Dear colleague,

If electrons enter a floating gate at random, the same programming pulse gives a different threshold shift each time you apply it. Here I work out that spread as a problem with numbers, for electrons that enter independently at a fixed rate.

THE PROBLEM

Take a model NAND cell of gate length L = 60 nm and width W = 60 nm. The control gate covers the top of the floating gate, of area LW, and two side walls, each of area Lh. I assume a wall height h = 60 nm and, between the two gates, an interpoly dielectric of assumed thickness d = 15 nm and assumed relative permittivity εr = 4. I treat the three faces as parallel-plate capacitors without edge fields and call their total capacitance Cpp. All the results below belong to this model cell. The elementary charge is q = 1.602 × 10⁻¹⁹ C, taken positive, and ε₀ = 8.854 × 10⁻¹² F/m.

A pulse of duration τ = 10 µs raises the threshold voltage by ΔV = 0.2 V on average. I write X for the shift in a single trial, ΔV = ⟨X⟩ for its mean and σ for its standard deviation. The brackets denote an average over trials that all start from the same stored charge.

I use three premises.

1. The floating gate is an equipotential conductor with constant capacitances to its surroundings. The cell is at threshold when the floating gate reaches a fixed potential V*, and all electrodes other than the control gate have the same voltages at every reading.

2. In a short interval dt one electron enters with probability λ dt, and the probability of two or more is of higher order in dt. The rate λ depends neither on time nor on earlier arrivals.

3. No electron leaves the floating gate, and none is trapped in the dielectrics.

The questions are these.

(a) Find the shift per electron, the mean number of electrons injected, the rate λ and the mean current.

(b) Derive the distribution of X, and find σ and σ/ΔV.

(c) Repeat for mean shifts of 0.05 V and 0.8 V. What Cpp would give a relative spread of 10 % at 0.2 V? Does dividing the pulse into several shorter ones help?

(d) In a page of 32768 such cells, how many are expected to overshoot the mean shift by more than w = 0.1 V, and how many to fall short by more than w?

(e) Let each threshold reading carry an independent error of zero mean and assumed standard deviation σr = 10 mV. What spread do you record, and how can you recover Cpp?

(f) Replace premise 2 by a rate that falls, with each injected electron, by an assumed fraction b = 0.01 of its initial value. What is the spread at the same mean shift?

THE SOLUTION

(a) From electrons to volts

Let Vf be the potential of the floating gate and Vg that of the control gate. The other electrodes have potentials Vⱼ and capacitances Cⱼ to the floating gate. The charge on the floating gate is then

Q = Cpp (Vf − Vg) + Σ Cⱼ (Vf − Vⱼ).

With the total capacitance Ct = Cpp + Σ Cⱼ this becomes

Ct Vf = Cpp Vg + Σ Cⱼ Vⱼ + Q.   (1)

The threshold voltage Vt is the value of Vg at which Vf = V*, so that

Vt = (Ct V* − Σ Cⱼ Vⱼ − Q)/Cpp.

Injecting n electrons changes Q by −nq, and by premise 1 the other terms stay as they were. The threshold therefore rises by

X = n u,   with u = q/Cpp.   (2)

The capacitance in u is Cpp and not Ct: an electron lowers Vf by q/Ct, but the control gate acts on Vf with the weight Cpp/Ct, so you must raise Vg by q/Cpp to restore it.

The area between the gates is A = L(W + 2h) = 10800 nm², which gives

Cpp = εr ε₀ A/d = 2.55 × 10⁻¹⁷ F,

u = (1.602 × 10⁻¹⁹ C)/(2.55 × 10⁻¹⁷ F) = 6.28 mV.

Averaging (2) gives the mean number of injected electrons,

N = ⟨n⟩ = ΔV/u = Cpp ΔV/q = 31.8.

Each trial has a whole number n, but the average N need not be whole. By premise 2 the mean count grows by λ dt in each interval dt, so N = λτ. The rate is thus λ = N/τ = 3.18 × 10⁶ s⁻¹, and the mean current has the magnitude qλ = Cpp ΔV/τ = 5.10 × 10⁻¹³ A.

(b) The distribution and its width

Let Pₙ(t) be the probability that n electrons have entered by time t. The count is n at time t + dt if it was n at time t and no electron came, or if it was n − 1 and one came. To first order in dt,

Pₙ(t + dt) = (1 − λ dt) Pₙ(t) + λ dt Pₙ₋₁(t).

Letting dt tend to zero gives

dPₙ/dt = λ (Pₙ₋₁ − Pₙ),   (3)

with P₋₁ = 0, P₀(0) = 1 and all other Pₙ(0) = 0.

To solve these equations together I introduce the generating function G(s, t) = Σ Pₙ(t) sⁿ, summed over n ≥ 0. Multiplying (3) by sⁿ and summing gives

∂G/∂t = λ (s − 1) G,   with G(s, 0) = 1.   (4)

At the end of the pulse the solution is G = exp[N(s − 1)], with N = λτ. The coefficient of sⁿ in its power series is the Poisson distribution,

Pₙ = exp(−N) Nⁿ/n!.   (5)

By (2), Pₙ is also the probability of the shift X = nu, so the possible shifts form a ladder with rungs 6.28 mV apart.

The first two derivatives of G with respect to s, taken at s = 1, give ⟨n⟩ = N and ⟨n(n − 1)⟩ = N². The variance of the count is therefore

⟨n²⟩ − ⟨n⟩² = (N² + N) − N² = N.

Multiplying a random variable by u multiplies its variance by u². Hence σ² = u²N, and since uN = ΔV,

σ = √(u ΔV) = √(q ΔV/Cpp),   (6)

σ/ΔV = √[q/(Cpp ΔV)] = 1/√N.   (7)

The units agree, because a coulomb divided by a farad is a volt and the quantity under the root in (6) is thus in V². For our cell,

σ = √[(1.602 × 10⁻¹⁹ C × 0.2 V)/(2.55 × 10⁻¹⁷ F)] = 35.4 mV,

σ/ΔV = 1/√31.8 = 17.7 %.

The standard deviation of the count is √N = 5.64 electrons. The rate and the duration enter (5) through their product, so a slow injection and a fast one with the same mean shift have the same spread.

(c) How the spread scales

With Cpp held fixed, (6) and (7) give these values.

ΔV = 0.05 V:   N = 7.96,   σ = 17.7 mV,   σ/ΔV = 35.4 %

ΔV = 0.2 V:   N = 31.8,   σ = 35.4 mV,   σ/ΔV = 17.7 %

ΔV = 0.8 V:   N = 127,   σ = 70.9 mV,   σ/ΔV = 8.86 %

Each fourfold increase of the mean shift doubles the spread in volts and halves the relative spread.

For a prescribed relative spread r, equation (7) demands N = 1/r² electrons and hence Cpp = q/(r² ΔV). With r = 10 % and ΔV = 0.2 V you need N = 100 and Cpp = 8.01 × 10⁻¹⁷ F. At the same dielectric thickness and permittivity, that takes 3.14 times the area of our cell.

To treat a divided pulse, let the rate be a function λ(t) that is fixed in advance and is zero between the pulses. Equation (4) keeps its form, and its solution is again G = exp[N(s − 1)], now with N = ∫ λ(t) dt. Equations (5) to (7) follow as before. Dividing or reshaping the pulse therefore leaves the spread at a given mean shift unchanged, as long as the rate does not respond to the electrons already injected.

(d) The two tails

Let T(m) be the probability that at least m electrons enter, with m ≥ 1. Differentiating (5) gives dPₙ/dN = Pₙ₋₁ − Pₙ. In the sum over n ≥ m the terms cancel in pairs and leave dT(m)/dN = Pₘ₋₁. Since T(m) vanishes at N = 0,

T(m) = [1/(m − 1)!] ∫ xᵐ⁻¹ exp(−x) dx,   from x = 0 to x = N.   (8)

An overshoot by more than w means n > (ΔV + w)/u = 47.75, that is n ≥ 48. Equation (8) gives the probability T(48) = 0.00448.

A shortfall by more than w means n < (ΔV − w)/u = 15.92, that is n ≤ 15. Its probability is 1 − T(16) = 7.24 × 10⁻⁴.

The expected number of cells in either tail is the probability times the number of cells. In your page of 32768 cells, an average of 147 overshoot and 23.7 fall short.

A Gaussian with the same mean and variance puts both limits at z = w/σ = 2.82 standard deviations. It assigns to each tail the probability ½ erfc(z/√2) = 0.00239, or 78.4 cells. At these limits it thus underestimates the overshoots and overestimates the shortfalls, which by (8) stand in the ratio 6.2 to 1.

(e) What you record

You obtain a shift as the difference of two readings, one before the pulse and one after it. If their errors are e₁ and e₂, the recorded shift is X + e₂ − e₁. The errors have zero mean, so the recorded mean is still ΔV. They are independent of each other and of X, so the three variances add, and the recorded standard deviation S obeys

S² = (q/Cpp) ΔV + 2σr².   (9)

At ΔV = 0.2 V this gives S = 38.2 mV. If you put S in place of σ in (6), you would infer a capacitance q ΔV/S² = 2.20 × 10⁻¹⁷ F, which is smaller than the true one.

The read error drops out of the difference between the variances at two mean shifts. At ΔV = 0.05 V equation (9) gives S = 22.7 mV, so the slope of S² against ΔV is

(1457 mV² − 514 mV²)/(150 mV) = 6.28 mV.

This slope is the shift u per electron, and dividing q by it returns Cpp = 2.55 × 10⁻¹⁷ F. You can thus obtain the single-electron step from the variances even though the error of one reading, 10 mV, is larger than the step.

(f) Why the result is a limit

By (1), each electron lowers Vf by q/Ct at fixed electrode voltages, so a rate that depends on Vf also depends on n. In the model of question (f) the rate after n arrivals is

λₙ = λ (1 − bn).

I keep the initial rate λ of part (a) and lengthen the pulse until the mean shift is again ΔV. Since 1/b = 100 is a whole number, the count stops there and no negative rate is reached.

Equation (3) is replaced by dPₙ/dt = λₙ₋₁Pₙ₋₁ − λₙPₙ. Multiplying by any function f(n), summing, and shifting the index in the first term gives

d⟨f⟩/dt = ⟨λₙ [f(n + 1) − f(n)]⟩.

Write μ for the mean count at time t and v for its variance. The choice f = n gives

dμ/dt = λ (1 − bμ),   so   μ = [1 − exp(−bλt)]/b.   (10)

The choice f = n² gives d⟨n²⟩/dt = ⟨(2n + 1) λₙ⟩. Subtracting d(μ²)/dt = 2μ⟨λₙ⟩ leaves

dv/dt = ⟨λₙ⟩ + 2⟨(n − μ) λₙ⟩ = λ (1 − bμ) − 2bλv.

The last term narrows the distribution, because a trial that is ahead of the mean has a lower rate and one that lags has a higher rate. Dividing by dμ/dt removes the time:

dv/dμ = 1 − 2bv/(1 − bμ).

This linear equation, with v = 0 at μ = 0, has the solution v = μ(1 − bμ), for which both sides equal 1 − 2bμ. Ending the pulse at μ = N, which requires bN < 1, gives the spread

σ′ = u √[N(1 − bN)] = √(q ΔV/Cpp) × √(1 − bN).   (11)

Here bN is the fraction by which the mean rate falls during the pulse, and in our cell it is 0.318. By (10) the pulse must last −ln(1 − bN)/(bλ) = 12.0 µs. The spread is then σ′ = 29.3 mV, below the 35.4 mV of part (b).

The spread σ′ of (11) passes through a maximum at ΔV = u/(2b) = 0.314 V, while the constant-rate spread σ of (6) keeps growing as √ΔV. The plot shows both against the mean shift, with u = 6.28 mV and b = 0.01 held fixed, together with the recorded spread S of (9) for σr = 10 mV. You can see that the read error matters most at small shifts, where S tends to √2 σr = 14.1 mV, and the falling rate at large ones.

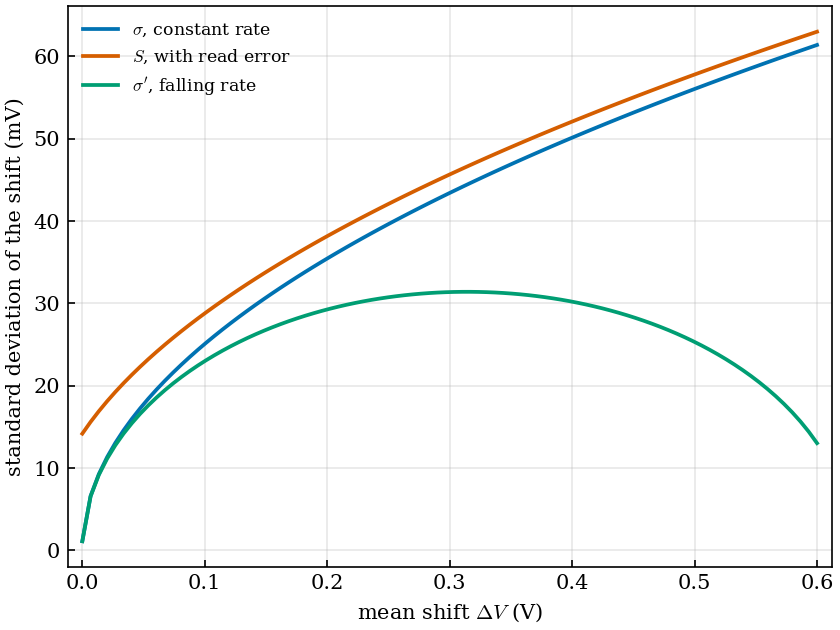

Equation (11) tends to (6) as bN tends to zero, and within this model (6) is an upper bound on the spread. For σ′ to lie below σ by no more than a fraction η, you need √(1 − bN) ≥ 1 − η, or ΔV ≤ u η(2 − η)/b. With η = 5 % and the assumed b, this admits mean shifts up to 61.3 mV.

Under premises 1 to 3, that is for b = 0, the answer for the 60 nm model cell is that a mean shift of 0.2 V is carried by 31.8 electrons on average and has the standard deviation √(q ΔV/Cpp) = 35.4 mV, which is 1/√N = 17.7 % of the shift.